Ring loss of Cu(I): a film with one unknown concentration

Model and conventions
Cu(I) leaves a disk at x = 0, diffuses through a stagnant film of thickness δ and is oxidised irreversibly at the rate k c. Dissolved oxygen is taken as uniform in the film, so k is constant. The state is steady, with c(0) = cs and c(δ) = 0. Fluxes per unit area count positive away from the disk. Define p = δ√(k/D).

The smallest model
Place nodes at x = 0, δ/2 and δ, with concentrations cs, c₁ and 0. The spacing is h = δ/2. The middle node represents a layer of thickness h, and each end node one of thickness h/2.

Balance on the middle layer:
(D/h)(cs − c₁) − (D/h)c₁ = k h c₁

Since k h²/D = p²/4, this gives c₁ = cs/(2a) with a = 1 + p²/8.

The disk must also supply the Cu(I) oxidised in the surface half-layer:
J_in = (D/h)(cs − c₁) + k h cs/2 = (D cs/h)(2a² − 1)/(2a)
J_out = (D/h)c₁ = (D cs/h)/(2a)

The fraction leaving unreacted is therefore
f₂ = J_out/J_in = 1/(2a² − 1).

Writing a = cosh θ turns this into
f₂ = 1/cosh 2θ, J_in = (D cs/h) sinh θ coth 2θ.

The general statement
In the continuous film, D c″ = k c gives c = cs sinh(p(1 − x/δ))/sinh p. Taking −D c′ at the two faces:
J_in = cs √(kD) coth p
J_out = cs √(kD)/sinh p
f = J_out/J_in = 1/cosh p

The small model has the same form, with 2θ in place of p. From a = 1 + p²/8 follows p = 4 sinh(θ/2), which exceeds 2θ for p > 0. Hence f₂ > f: the small model lets more Cu(I) through.

With N intervals, the interior balances give c_j = cs sinh((N − j)θ)/sinh Nθ, where p = 2N sinh(θ/2). The same flux count gives
J_in = (N D cs/δ) sinh θ coth Nθ, f_N = 1/cosh Nθ.
As N → ∞, both Nθ and N sinh θ tend to p, which recovers the continuous result.

The models with 2 and 6 intervals are compared with the continuous film through the fraction leaving unreacted, which in each model depends on p alone. The three curves start together at 1 and separate as p grows, with the smallest model highest. At p = 6 the fraction exceeds the continuous one by a factor of 3.4 with 2 intervals and 1.25 with 6.

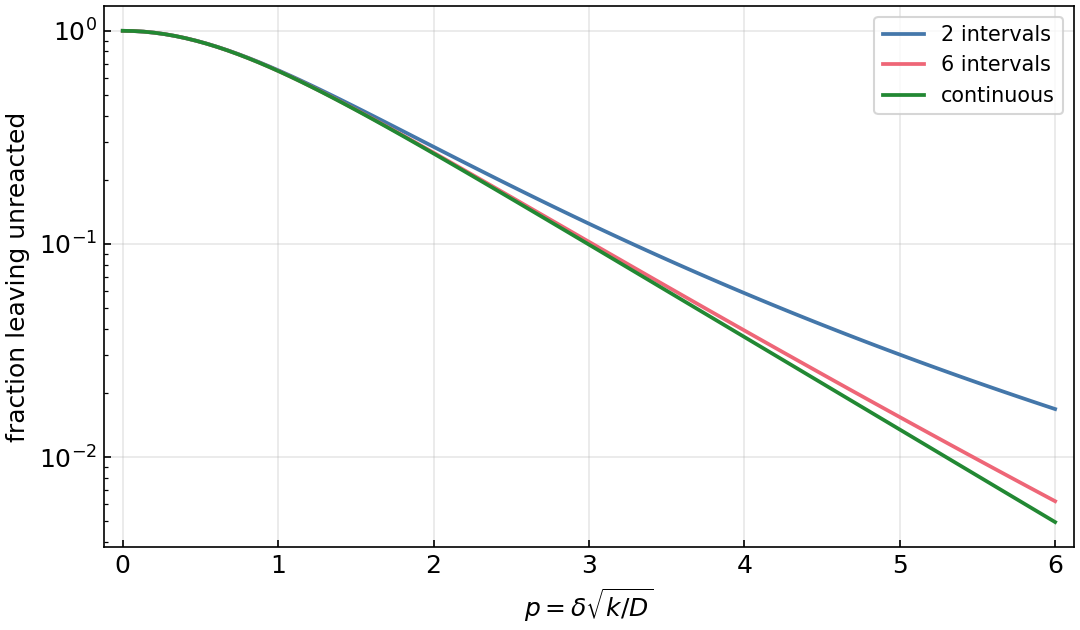

Numbers for an oxygen-saturated bath at 900 rpm
Assumed parameters: D = 5 × 10⁻¹⁰ m²/s, kinematic viscosity ν = 10⁻⁶ m²/s, k = 4 s⁻¹ and cs = 0.1 mol/m³. The film thickness is set to the Levich thickness for laminar flow at a rotating disk and large Schmidt number, δ = 1.61 D^(1/3) ν^(1/6) ω^(−1/2), with ω in rad/s. This gives δ = 13.2 µm and p = 1.177.

Model | J_in (µmol m⁻² s⁻¹) | fraction unreacted
2 intervals | 5.676 | 0.5704
6 intervals | 5.440 | 0.5637
continuous | 5.410 | 0.5628

What the ring loses
Suppose the ring collects a fixed share of the Cu(I) leaving the film, and no oxidation occurs beyond it. Two comparisons with k = 0 must be kept apart:
• At the same release flux J_in, the ring current is multiplied by 1/cosh p. The loss here is 43.7 %.
• At the same cs, the flux without oxidation is D cs/δ, so the factor is p/sinh p. The loss here is 19.8 %.

The second loss is smaller because the disk releases more Cu(I) when oxidation steepens the profile at its surface.